TM contrast of two beams in resist: what a reflection from below changes

Two coherent plane waves of equal amplitude travel in resist at angles +θ and −θ to the surface normal. With the electric field perpendicular to the plane of incidence (TE), their electric-energy fringes have contrast 1. With the field in that plane (TM), the contrast is cos 2θ. This guide examines one premise of that result: that the two downward waves are alone in the resist. A substrate that reflects adds two upward waves.

Work through each "Predict" prompt before you read on.

1. Premises and conventions

The resist is a uniform, isotropic, lossless film of real index n on a flat, isotropic substrate. The x axis lies along the surface in the plane of incidence, and z points down into the film. Fields carry the time factor exp(−iωt). Write

k = 2πn/λ,  K = k sin θ,  q = k cos θ,

where λ is the vacuum wavelength. The electric energy density is proportional to U = |E|², the sum of the squared magnitudes of the field components.

The origin of x is a line where the two beams have equal horizontal field components in phase. At a fixed height the energy will take the form

U = A + B cos 2Kx,

and the signed contrast is C = B/A. A negative C means that the bright lines sit where those of a positive C would be dark. The fringe period is p = π/K = λ/(2n sin θ).

2. The result with two waves

A plane wave in the resist has its field perpendicular to its wave vector. The downward TM waves, with wave vectors (±K, 0, q), are therefore

E₀ (cos θ, 0, ∓sin θ) exp[i(±Kx + qz)].

Predict: which component of the summed field peaks at x = 0, and which one vanishes there?

The horizontal components have equal signs and add to a cosine. The vertical components have opposite signs and add to a sine:

Ex = 2E₀ cos θ cos(Kx) exp(iqz)
Ez = −2iE₀ sin θ sin(Kx) exp(iqz)

Squaring and adding gives

U = 4|E₀|² [cos²θ cos²(Kx) + sin²θ sin²(Kx)]
  = 2|E₀|² [1 + cos 2θ cos 2Kx].

So C = cos 2θ. The horizontal and vertical fields make two fringe patterns displaced by half a period, and the contrast is the difference of their weights, cos²θ − sin²θ.

This contrast vanishes at θ = π/4, or 45°. For beams at the pupil edge, NA = n sin θ, so the zero lies at NA = n/√2. Beyond it, C is negative.

The premise entered when the sum was restricted to two waves. Both components then carried the same factor exp(iqz), whose magnitude is 1. Height dropped out, and the weights cos²θ and sin²θ were left untouched.

3. Add the reflected pair

Let h be the height above the substrate. At h = 0, let r = ρ exp(iβ) be the ratio of the upward to the downward horizontal field, with 0 ≤ ρ < 1. Mirror symmetry gives both beams the same r.

The upward waves have wave vectors (±K, 0, −q).

Predict: if the horizontal component of an upward wave keeps the direction (cos θ), what must happen to its vertical component?

The field must stay perpendicular to the new wave vector. Reversing the vertical part of the wave vector therefore reverses the vertical field relative to the horizontal one. The upward field directions are (cos θ, 0, ±sin θ).

From height h to the substrate and back, the vertical phase gained is 2qh. At height h the ratio of upward to downward horizontal field is thus ρ exp(iφ), with

φ = β + 2qh.

The summed components become

Ex = 2E₀ cos θ cos(Kx) exp(iqz) [1 + ρ exp(iφ)]
Ez = −2iE₀ sin θ sin(Kx) exp(iqz) [1 − ρ exp(iφ)]

The opposite signs in the brackets are the key step. To first order in ρ, where the reflection strengthens the horizontal field, it weakens the vertical field.

Reflections at the top of the film do not alter this form. Each one returns waves to the same two downward directions, so E₀ can stand for the total downward amplitude. The ratio r at the substrate is unchanged, and E₀ cancels from C.

4. The contrast at one height

The squared magnitudes of the brackets are

|1 ± ρ exp(iφ)|² = 1 + ρ² ± 2ρ cos φ.

Insert them in U, use cos²(Kx) = (1 + cos 2Kx)/2 and sin²(Kx) = (1 − cos 2Kx)/2, and collect terms:

A = 2|E₀|² [1 + ρ² + 2ρ cos φ cos 2θ]
B = 2|E₀|² [(1 + ρ²) cos 2θ + 2ρ cos φ]

The local contrast is their ratio:

C = [(1 + ρ²) cos 2θ + 2ρ cos φ] / [1 + ρ² + 2ρ cos φ cos 2θ].

Predict: for small ρ, is the first change in C proportional to ρ or to ρ²?

The numerator and the denominator both change in proportion to ρ. To that order,

C ≈ (cos 2θ + 2ρ cos φ)(1 − 2ρ cos φ cos 2θ)
  ≈ cos 2θ + 2ρ cos φ (1 − cos² 2θ).

Hence the first correction is

ΔC = 2ρ cos φ sin² 2θ.

It is linear in the reflected amplitude, while the reflected intensity is ρ² times the downward intensity. The next term of the expansion is −4ρ² cos²φ cos 2θ sin² 2θ.

Two limits show what the factor sin² 2θ does. At θ = 0 the field has no vertical part, so the reflection rescales the single remaining pattern and leaves its contrast at 1. At θ = π/4 the two patterns have equal weights before the reflection is added, and ΔC reaches its largest magnitude for given ρ and φ, namely 2ρ|cos φ|.

Predict: does the same reflection reduce the TE contrast?

In TE the field has one component, Ey. Its four waves sum to cos(Kx) times a factor that depends on height. With a TE reflection ratio of magnitude below 1, that factor is nowhere zero. The energy still vanishes on the dark lines, and the contrast stays 1 at every height.

5. Size for a grating exposed at 355 nm

Take two TM beams of a 355 nm laser, incident from air of index 1, that write a grating of period 200 nm in an i-line type resist. The model uses an assumed resist index n = 1.7 and an assumed reflected amplitude ρ = 0.1. The reflected intensity is then 1 percent of the downward intensity.

Snell's law preserves n sin θ across the flat surface, so the angle in air satisfies sin θ(air) = λ/(2p):

angle in air: 62.6 °
angle in resist: 31.5 °
two-wave contrast cos 2θ: 0.455
sin² 2θ: 0.793

Predict: with one hundredth or so of the intensity reflected, would you expect a contrast change of that same order?

The amplitude enters linearly, so the largest first correction is

2ρ sin² 2θ = 0.159.

That is 34.9 percent of the two-wave contrast. The sign depends on height:

φ = 0: first-order C = 0.614; full C = 0.599
φ = π/2: first-order C = 0.455; full C = 0.455
φ = π: first-order C = 0.296; full C = 0.282

At φ = 0 and at φ = π the second-order term is −0.0144, which accounts for most of the difference between the two values in each line.

A change of π in φ requires a height change of π/(2q) = λ/(4n cos θ), here 61.2 nm. Let the film be 300 nm thick. It is thicker than one full vertical period, π/q, so both extremes occur inside it for any reflection phase β.

6. Does the correction survive an average over height?

Define the averaged contrast by averaging U over height first and then taking B/A.

Predict: what remains of the correction after averaging over one full vertical period?

The terms in cos φ average to zero. Then A is proportional to 1 + ρ², B is proportional to (1 + ρ²) cos 2θ, and their ratio is cos 2θ. The two-wave result therefore holds for energy averaged over whole vertical periods, even though it fails at individual heights.

For a film of thickness T, replace cos φ by its mean m:

m = (1/T) ∫₀ᵀ cos(β + 2qh) dh = cos(β + qT) sin(qT)/(qT).

This replacement is valid in the full expression for C because A and B are both linear in cos φ. The first correction to the averaged contrast is 2ρm sin² 2θ. Over all phases β, the largest magnitude of m is |sin(qT)|/(qT).

For the 300 nm film this bound is 0.128. The first correction to the thickness-averaged contrast is then at most 0.0204 in magnitude, compared with 0.159 for the local contrast.

7. Where the contrast reversal moves

Set the numerator of C to zero:

cos 2θ = −2ρ cos φ/(1 + ρ²).

Predict: at a height where cos φ is negative, does the reversal come at a smaller or a larger angle than π/4?

The right side is positive there, so 2θ is below π/2 and the reversal comes at a smaller angle. To first order in ρ, the zero lies at

θ = π/4 + ρ cos φ (in radians).

In the model resist the two-wave zero lies at NA = n/√2 = 1.20. The lowest local zero, found from the full condition at φ = π, lies at NA = 1.08. Both values exceed 1, while beams entering a flat film from air have n sin θ below 1. In this model, air incidence therefore gives no reversal at any height. The reflection changes the strength of the TM fringes but leaves their bright lines in place.

How far does the reflection shift the NA at which the TM contrast reverses? The full local contrast is plotted against NA = n sin θ for n = 1.7 and ρ = 0.1, at heights where φ = 0 and φ = π, together with the two-wave result. The zero moves down to NA = 1.08 at φ = π and up at φ = 0, and all three curves are still positive at the limit for air incidence.

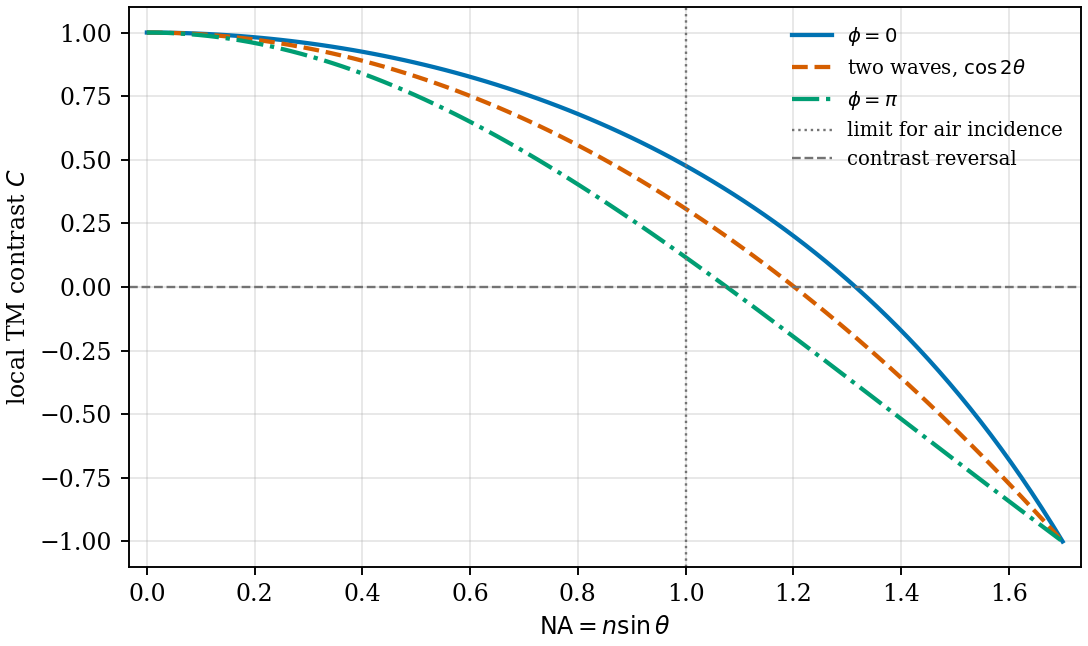

8. Check yourself

Suppose the local contrast of the 200 nm grating may depart from cos 2θ by at most 0.05, judged by the first correction. What reflected amplitude and intensity are allowed?

Answer: set 2ρ sin² 2θ equal to the tolerance. This gives ρ = 0.0315, and the reflected intensity ρ² is 0.0994 percent of the downward intensity. Halving the tolerance halves the allowed amplitude and divides the allowed intensity by four.